\section*{Solute site blocking in boundary electromigration: Cu at Al grain boundaries}

\subsection*{Statement}

A metal line holds a dissolved solute on a fraction $x$ of the sites in its grains. A solute atom that changes places with a host atom in a grain boundary lowers the energy by the binding energy $H$, counted positive for a solute that segregates. Write $\beta=1/kT$, with $k$ the Boltzmann constant and $T$ the absolute temperature. Under the premises listed below, the fraction $\theta$ of boundary sites held by solute is given by the Langmuir--McLean isotherm
\begin{equation}
\frac{\theta}{1-\theta}=K,\qquad K\equiv\frac{x}{1-x}\,e^{\beta H}.
\label{eq:isotherm}
\end{equation}
Let $M$ be the mobility of a host atom in the boundary, that is, its drift velocity per unit force, and let $D=kTM$ be its diffusion coefficient. The subscript 0 marks the solute-free boundary at the same temperature. The site-blocking law is
\begin{equation}
\frac{M}{M_0}=\frac{D}{D_0}=1-\theta=\frac{1}{1+x\,e^{\beta H}/(1-x)}.
\label{eq:law}
\end{equation}
If $D_0$ has the activation energy $Q$, then at fixed $x$ and temperature-independent $H$ the apparent activation energy, defined as the local slope of the Arrhenius plot of $D$, is
\begin{equation}
E_a\equiv-\frac{d\ln D}{d\beta}=Q+\theta H.
\label{eq:Ea}
\end{equation}
Equations \eqref{eq:law} and \eqref{eq:Ea} refer to one host atom. The host flux also contains the number of host atoms in the boundary, and it falls by the factor $(1-\theta)^2$.

\subsection*{Premises}

\begin{enumerate}
\item[P1.] \emph{Sites.} Every site has the volume $\Omega=a^3$ and holds at most one atom. A boundary is a single layer of equivalent sites, forming a square lattice of spacing $a$ with one axis along the line. Solute atoms do not interact with one another, and their binding carries no entropy other than that of their arrangement on the sites.
\item[P2.] \emph{Equilibrium.} The solute stays dissolved, and the boundaries are in equilibrium with the grains at each temperature, with or without current. Except in part (f), the grains are held at fixed $x$.
\item[P3.] \emph{Vacancies.} Of the boundary sites that hold no solute, a fraction $c_v=e^{-\beta E_f}\ll1$ is vacant, where the formation energy $E_f$ does not depend on the solute content. Vacancies are kept to lowest order: they are left out of the count of arrangements and enter the jump frequency linearly.
\item[P4.] \emph{Jumps.} A host atom jumps into a vacant neighbouring boundary site at the rate $\nu e^{-\beta E_m}$, over a barrier midway between the sites. The attempt frequency $\nu$ and the barrier $E_m$ do not depend on the solute content, and $\nu$, $E_m$ and $E_f$ do not depend on temperature. A site that holds a solute atom is closed to host jumps. Host jumps in the boundaries are the sole transport along the line.
\item[P5.] \emph{Random mixing.} At each attempt the state of the target site is drawn from the equilibrium probabilities, independently of the other sites and of earlier jumps.
\item[P6.] \emph{Force.} Each host atom feels a uniform force of magnitude $F=Ze\rho j$ in the direction of the electron flow, which is taken as positive. Here $Z$ is the magnitude of the effective charge number, $e$ the elementary charge, $\rho$ the resistivity and $j$ the magnitude of the current density. There is no stress gradient, and $Fa\ll kT$.
\end{enumerate}

\subsection*{Problem}

An Al line contains Cu, dissolved in the grains at the atomic fraction $x=0.002$. It carries a current density $j=1.0 \times 10^{10}\ \mathrm{A/m^2}$ at $350\,^\circ\mathrm{C}$, that is, at $T_1=623.15\ \mathrm{K}$. Plane grain boundaries run along the line through its whole thickness, at a spacing $d=300\ \mathrm{nm}$.

Describe the line by P1--P6 with the following assumed model parameters.
\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value\\
\hline
Binding energy of Cu to a boundary site & $H$ & $0.40\ \mathrm{eV}$\\
Activation energy without Cu & $Q=E_f+E_m$ & $0.60\ \mathrm{eV}$\\
Jump distance and boundary width & $a$ & $0.3\ \mathrm{nm}$\\
Magnitude of the effective charge number & $Z$ & $10$\\
Resistivity at $T_1$ & $\rho$ & $5.0 \times 10^{-8}\ \Omega\,\mathrm{m}$\\
\hline
\end{tabular}
\end{center}
Assume also that the attempt frequency is the Debye frequency $\nu=k\Theta_D/h$, where $h$ is the Planck constant and $\Theta_D=428\ \mathrm{K}$ is the Debye temperature of Al (compiled value, Wikipedia). The results rest on these assumptions and are those of the model line.

\begin{enumerate}
\item[(a)] Find the Cu occupancy of the boundary sites at $T_1$.
\item[(b)] Find the diffusion coefficient, mobility and drift velocity of an Al atom in a boundary, with and without Cu. Which $x$ lowers the mobility by a factor of $10$?
\item[(c)] Find the volume of Al carried through unit cross-section of the line per unit time, with and without Cu.
\item[(d)] Find the apparent activation energy and the apparent prefactor of $D$ at $T_1$.
\item[(e)] Find $D$ at $250\,^\circ\mathrm{C}$, that is, at $T_2=523.15\ \mathrm{K}$, for the same $x$. Compare it with the straight Arrhenius extrapolation from $T_1$.
\item[(f)] Find the apparent activation energy at $T_1$ if the total amount of Cu in the line is fixed instead of $x$, the state at $T_1$ being the same.
\end{enumerate}

\subsection*{Answers}

\begin{enumerate}
\item[(a)] $\theta=0.775$.
\item[(b)] The mobility falls to $0.225$ of its Cu-free value, and the drift velocity from $1050$ to $236\ \mathrm{nm/s}$. A reduction by a factor of $10$ needs $x=0.00521$.
\item[(c)] The volume flux falls from $1.05$ to $0.0532\ \mathrm{nm/s}$.
\item[(d)] $E_a=0.910\ \mathrm{eV}$, with the prefactor $5.80 \times 10^{-5}\ \mathrm{m^2/s}$.
\item[(e)] $D=8.70 \times 10^{-14}\ \mathrm{m^2/s}$. The extrapolation is too high by a factor of $1.14$.
\item[(f)] $E_a=0.885\ \mathrm{eV}$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Occupancy of the boundary}

Let the boundaries have $N_b$ sites with $n_b=\theta N_b$ solute atoms, and the grains $N_g$ sites with $n_g=xN_g$ solute atoms. By P1 all arrangements with the same $n_b$ have the same energy, $-n_bH$, measured from the state with all solute in the grains. The free energy is therefore
\begin{equation}
G=-n_bH-kT\ln\left[\binom{N_b}{n_b}\binom{N_g}{n_g}\right].
\end{equation}
For large numbers of sites, Stirling's formula turns this into
\begin{equation}
G=-N_b\theta H+kT\left[N_b\,g(\theta)+N_g\,g(x)\right],
\label{eq:G}
\end{equation}
where $g(y)=y\ln y+(1-y)\ln(1-y)$ and $g'(y)=\ln[y/(1-y)]$. Moving solute from the grains to the boundaries changes the two numbers by $dn_g=-dn_b$. Equilibrium requires
\begin{equation}
\frac{dG}{dn_b}=-H+kT\left[\ln\frac{\theta}{1-\theta}-\ln\frac{x}{1-x}\right]=0.
\label{eq:stationary}
\end{equation}
Since $g''(y)=1/[y(1-y)]$ is positive, the stationary point is a minimum. Exponentiating Eq.~\eqref{eq:stationary} gives Eq.~\eqref{eq:isotherm}, and solving for $\theta$ gives
\begin{equation}
\theta=\frac{K}{1+K},\qquad 1-\theta=\frac{1}{1+K}.
\label{eq:theta}
\end{equation}
The ratio $N_b/N_g$ has dropped out, so these relations hold for any grain size, provided that $x$ is the fraction actually present in the grains.

At $T_1$ the thermal energy is $kT_1=0.05370\ \mathrm{eV}$. Hence
\begin{equation}
\beta_1H=\frac{0.40\ \mathrm{eV}}{0.05370\ \mathrm{eV}}=7.449,\qquad
K_1=\frac{0.002}{1-0.002}\times1718=3.44,
\end{equation}
and Eq.~\eqref{eq:theta} gives
\begin{equation}
\theta_1=0.775,\qquad 1-\theta_1=0.225.
\end{equation}
The Cu fraction in the boundaries is $\theta_1/x=387$ times that in the grains.

\subsubsection*{(b) Mobility of the host}

Consider one Al atom in a boundary. It can jump to a given neighbouring site if that site holds no Cu and is vacant. By P3 and P5 this has the probability $(1-\theta)c_v$.

Between the starting site and the barrier the force does the work $Fa/2$ on a forward jump and $-Fa/2$ on a backward jump. The barriers are thus $E_m\mp Fa/2$. With $Q=E_f+E_m$, the forward and backward jump frequencies are
\begin{equation}
w_\pm=(1-\theta)\,c_v\,\nu\,e^{-\beta(E_m\mp Fa/2)}
=(1-\theta)\,\nu\,e^{-\beta Q}\,e^{\pm\beta Fa/2}.
\label{eq:rates}
\end{equation}
Transverse jumps give no displacement along the line, so the drift velocity is
\begin{equation}
v=a(w_+-w_-)=2a\nu\,(1-\theta)\,e^{-\beta Q}\sinh\varepsilon,\qquad
\varepsilon=\frac{Fa}{2kT}.
\label{eq:sinh}
\end{equation}
By P6, $\varepsilon\ll1$. The first term of $\sinh\varepsilon=\varepsilon(1+\varepsilon^2/6+\dots)$ gives
\begin{equation}
v=MF,\qquad M=\frac{a^2\nu}{kT}\,(1-\theta)\,e^{-\beta Q}.
\label{eq:M}
\end{equation}

Without the force, both frequencies equal $w=(1-\theta)\nu e^{-\beta Q}$. In a time $t$ the atom makes on average $2wt$ jumps parallel to the line, each of length $a$, and by P5 they are uncorrelated. Its mean square displacement along the line is then $2wa^2t$. Setting this equal to $2Dt$ gives
\begin{equation}
D=(1-\theta)\,D_0,\qquad D_0=A\,e^{-\beta Q},\qquad A=a^2\nu.
\label{eq:D}
\end{equation}
Comparison with Eq.~\eqref{eq:M} shows that $D=kTM$. The solute enters both $D$ and $M$ through the single factor $1-\theta$, and inserting Eq.~\eqref{eq:theta} for that factor proves Eq.~\eqref{eq:law}.

The attempt frequency is $\nu=k\Theta_D/h=8.92 \times 10^{12}\ \mathrm{s^{-1}}$, so that
\begin{equation}
A=(0.3\ \mathrm{nm})^2\times8.92 \times 10^{12}\ \mathrm{s^{-1}}=8.03 \times 10^{-7}\ \mathrm{m^2/s}.
\end{equation}
With $\beta_1Q=11.17$, Eq.~\eqref{eq:D} gives
\begin{equation}
D_0=1.13 \times 10^{-11}\ \mathrm{m^2/s},\qquad D=2.54 \times 10^{-12}\ \mathrm{m^2/s}.
\end{equation}
Division by $kT_1=8.60 \times 10^{-21}\ \mathrm{J}$ gives the mobilities
\begin{equation}
M_0=1.31 \times 10^{9}\ \mathrm{m\,N^{-1}s^{-1}},\qquad M=2.95 \times 10^{8}\ \mathrm{m\,N^{-1}s^{-1}}.
\end{equation}
The electric field in the line is $\rho j=500\ \mathrm{V/m}$, and the force is
\begin{equation}
F=10\,e\times500\ \mathrm{V/m}=8.01 \times 10^{-16}\ \mathrm{N}.
\end{equation}
This makes $\varepsilon=1.40 \times 10^{-5}$. The first relative correction to Eq.~\eqref{eq:M} is $\varepsilon^2/6=3.3 \times 10^{-11}$, so the data satisfy the weak-force condition of P6. The drift velocities are
\begin{equation}
v_0=M_0F=1050\ \mathrm{nm/s},\qquad v=MF=236\ \mathrm{nm/s}.
\end{equation}
The Cu slows each Al atom by the factor $1+K_1=4.44$.

To lower the mobility by a prescribed factor $R=M_0/M$, Eq.~\eqref{eq:theta} requires $K=R-1$. Solving the definition of $K$ for $x$ gives
\begin{equation}
x=\frac{R-1}{R-1+e^{\beta H}}.
\end{equation}
For $R=10$ at $T_1$ this is $x=0.00521$, which is $2.61$ times the given fraction.

\subsubsection*{(c) Transport through the line}

Each boundary has the width $a$, and there is one in each distance $d$. The boundaries therefore contain the fraction
\begin{equation}
f=\frac{a}{d}=\frac{0.3\ \mathrm{nm}}{300\ \mathrm{nm}}=0.00100
\end{equation}
of all sites. To lowest order in $c_v$, a fraction $1-\theta$ of these sites holds Al. The number of mobile Al atoms per unit volume of the line is thus $f(1-\theta)/\Omega$, and each drifts at the velocity $v$. The Al flux averaged over the cross-section is $J=f(1-\theta)v/\Omega$. The volume carried through unit area per unit time, which has the dimension of a velocity, is
\begin{equation}
u=\Omega J=f\,(1-\theta)\,v=f\,(1-\theta)^2\,\frac{D_0F}{kT}.
\label{eq:u}
\end{equation}
The two factors $1-\theta$ correspond to the two sites of a jump: the starting site must hold Al rather than Cu, and the target site must be free of Cu. The numbers are
\begin{equation}
u_0=fv_0=1.05\ \mathrm{nm/s},\qquad u=0.0532\ \mathrm{nm/s}.
\end{equation}
The time needed to carry a given volume of Al through a cross-section is inversely proportional to $u$. At the same current density and temperature, the Cu lengthens this time by the factor $(1+K_1)^2=19.7$.

\subsubsection*{(d) Apparent activation energy}

Equations \eqref{eq:D} and \eqref{eq:theta} give
\begin{equation}
\ln D=\ln A-\beta Q-\ln(1+K).
\label{eq:lnD}
\end{equation}
By P4, $A$ and $Q$ are constants. Differentiating, and using $K/(1+K)=\theta$, we obtain
\begin{equation}
E_a=Q+\frac{1}{1+K}\frac{dK}{d\beta}=Q+\theta\,\frac{d\ln K}{d\beta}.
\label{eq:general}
\end{equation}
The logarithm of $K$ is
\begin{equation}
\ln K=\ln\frac{x}{1-x}+\beta H.
\label{eq:lnK}
\end{equation}
At fixed $x$ and constant $H$ its derivative is $H$, and Eq.~\eqref{eq:general} becomes $E_a=Q+\theta H$. This proves Eq.~\eqref{eq:Ea}. The barrier $E_m$ is the same as without solute; the term $\theta H$ arises because cooling closes more sites. At $T_1$,
\begin{equation}
E_a=0.60\ \mathrm{eV}+0.775\times0.40\ \mathrm{eV}=0.910\ \mathrm{eV}.
\end{equation}

The apparent prefactor $A_a$ is defined by $D=A_ae^{-\beta E_a}$ at the temperature considered. From Eq.~\eqref{eq:D},
\begin{equation}
A_a=A\,(1-\theta)\,e^{\beta\theta H},
\end{equation}
which at $T_1$ is $72.3$ times $A$, or $5.80 \times 10^{-5}\ \mathrm{m^2/s}$. Raising the activation energy by $\theta_1H$ at an unchanged prefactor would multiply $D_0$ by $e^{-\beta_1\theta_1H}=0.00311$. The larger prefactor makes up part of this drop, and the product of the two factors is $1-\theta_1=0.225$, as Eq.~\eqref{eq:law} requires.

The slope depends on the quantity plotted. Since $M=\beta D$,
\begin{equation}
-\frac{d\ln M}{d\beta}=Q+\theta H-kT,
\end{equation}
which is $0.856\ \mathrm{eV}$ at $T_1$. By Eq.~\eqref{eq:u}, the combination $uT/F$ is proportional to $(1-\theta)^2e^{-\beta Q}$. The blocking term then appears twice:
\begin{equation}
-\frac{d\ln(uT/F)}{d\beta}=Q+2\theta H,
\end{equation}
which is $1.22\ \mathrm{eV}$ at $T_1$.

\subsubsection*{(e) Change of temperature}

Differentiating $\theta=K/(1+K)$ gives
\begin{equation}
\frac{d\theta}{d\beta}=\theta(1-\theta)\,\frac{d\ln K}{d\beta}.
\label{eq:dtheta}
\end{equation}
At fixed $x$ and constant $H$ it follows that
\begin{equation}
\frac{dE_a}{d\beta}=-\frac{d^2\ln D}{d\beta^2}=\theta(1-\theta)H^2>0.
\label{eq:curv}
\end{equation}
Thus $E_a$ rises on cooling and tends to $Q+H$ as $\theta\to1$. Its rate of change with $\beta$ is largest at $\theta=1/2$, where $K=1$. By Eq.~\eqref{eq:lnK} this occurs at
\begin{equation}
T_{1/2}=\frac{H}{k\ln[(1-x)/x]}=747\ \mathrm{K}.
\end{equation}
Equations \eqref{eq:theta}, \eqref{eq:D} and \eqref{eq:Ea} give the following values for the model line at the given $x$.
\begin{center}
\begin{tabular}{llllll}
\hline
 & $T$ (K) & $\theta$ & $1-\theta$ & $D$ ($\mathrm{m^2/s}$) & $E_a$ (eV)\\
\hline
$T_2$ & $523$ & $0.935$ & $0.0654$ & $8.70 \times 10^{-14}$ & $0.974$\\
$T_1$ & $623$ & $0.775$ & $0.225$ & $2.54 \times 10^{-12}$ & $0.910$\\
$T_{1/2}$ & $747$ & $1/2$ & $1/2$ & $3.60 \times 10^{-11}$ & $0.800$\\
\hline
\end{tabular}
\end{center}

The straight Arrhenius extrapolation from $T_1$ is the tangent to $\ln D$ at $\beta_1$. With $\Delta\beta=\beta_2-\beta_1=3.56\ \mathrm{eV^{-1}}$ it predicts
\begin{equation}
D_{\mathrm{ext}}=D(T_1)\,e^{-(Q+\theta_1H)\Delta\beta}=9.94 \times 10^{-14}\ \mathrm{m^2/s}.
\end{equation}
By Eq.~\eqref{eq:curv}, $\ln D$ is a concave function of $\beta$ and lies below its tangent. The extrapolation therefore overestimates $D$ on either side of $T_1$. In the ratio of the two values $A$ and $Q$ cancel:
\begin{equation}
\frac{D_{\mathrm{ext}}}{D(T_2)}=\frac{1-\theta_1}{1-\theta_2}\,e^{-\theta_1H\Delta\beta}=1.14.
\end{equation}
The straight line through the two points at $T_1$ and $T_2$ has a slope equal to the mean of $E_a$ over the interval in $\beta$. By Eq.~\eqref{eq:lnD} this mean is
\begin{equation}
\bar E_a=\frac{1}{\Delta\beta}\int_{\beta_1}^{\beta_2}(Q+\theta H)\,d\beta
=Q+\frac{1}{\Delta\beta}\ln\frac{1-\theta_1}{1-\theta_2}=0.947\ \mathrm{eV},
\end{equation}
which lies between the local values at the two temperatures.

\subsubsection*{(f) Fixed total amount of Cu}

The overall Cu fraction of the line is
\begin{equation}
c=(1-f)\,x+f\,\theta.
\end{equation}
At $T_1$ it is $c=0.00277$, and the boundaries hold the share $f\theta_1/c=0.279$ of the Cu. If $c$ is fixed, the Cu that the boundaries gain on cooling is taken from the grains:
\begin{equation}
\frac{dx}{d\beta}=-\frac{f}{1-f}\,\frac{d\theta}{d\beta}.
\label{eq:balance}
\end{equation}
Equations \eqref{eq:general}, \eqref{eq:lnK} and \eqref{eq:dtheta} were derived without holding $x$ fixed, so they still apply. Differentiating Eq.~\eqref{eq:lnK} and inserting Eqs.~\eqref{eq:balance} and \eqref{eq:dtheta} gives
\begin{equation}
\frac{d\ln K}{d\beta}=H+\frac{1}{x(1-x)}\frac{dx}{d\beta}=H-r\,\frac{d\ln K}{d\beta},
\qquad r=\frac{f\,\theta(1-\theta)}{(1-f)\,x(1-x)}.
\end{equation}
Hence $d\ln K/d\beta=H/(1+r)$, and Eq.~\eqref{eq:general} becomes
\begin{equation}
E_a=Q+\frac{\theta H}{1+r}.
\label{eq:closed}
\end{equation}
At $T_1$ the data give $r=0.0875$, so that
\begin{equation}
E_a=0.60\ \mathrm{eV}+\frac{0.310\ \mathrm{eV}}{1+0.0875}=0.885\ \mathrm{eV}.
\end{equation}
This is $25\ \mathrm{meV}$ below the value at fixed $x$. The mobility at $T_1$ is the same in the two cases, because it depends on the occupancy, while the slope depends on how the occupancy changes with temperature. Equation \eqref{eq:closed} reduces to Eq.~\eqref{eq:Ea} for $r\ll1$, which is the condition for the grains of a closed line to act as a reservoir at fixed $x$.

The apparent activation energy rises on cooling towards $Q+H=1.00\ \mathrm{eV}$ as Cu fills the boundary sites, whether the grains are held at $x=0.002$ or the line at $c=0.00277$. The figure shows Eqs.~\eqref{eq:Ea} and \eqref{eq:closed} against temperature for the model line, with the same state at $T_1$ in both cases. At fixed $x$ the curve passes midway between $Q$ and $Q+H$ at $T_{1/2}=747\ \mathrm{K}$, and fixing $c$ instead shifts it by much less than its change over the temperature range shown.

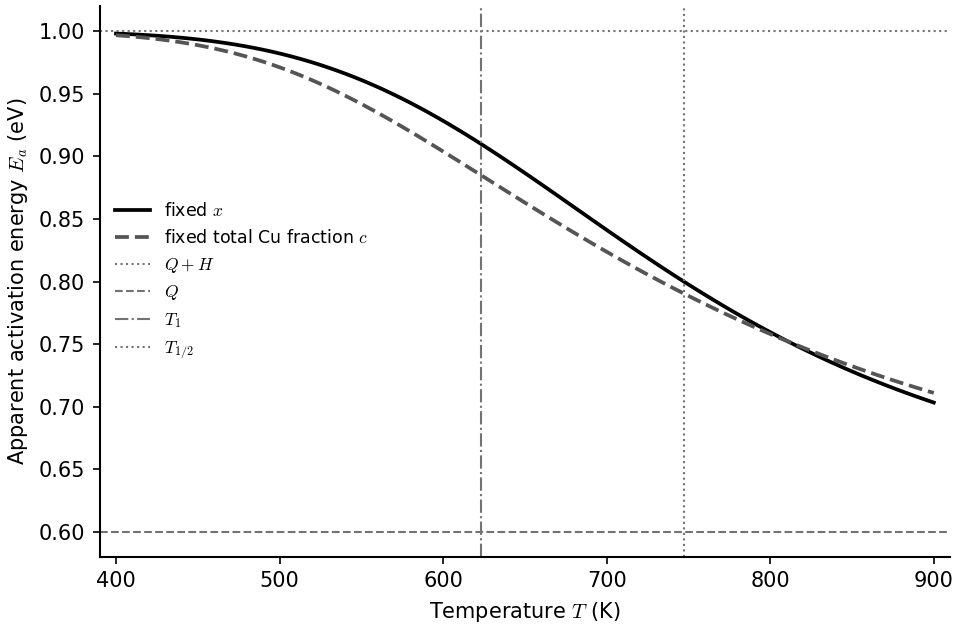

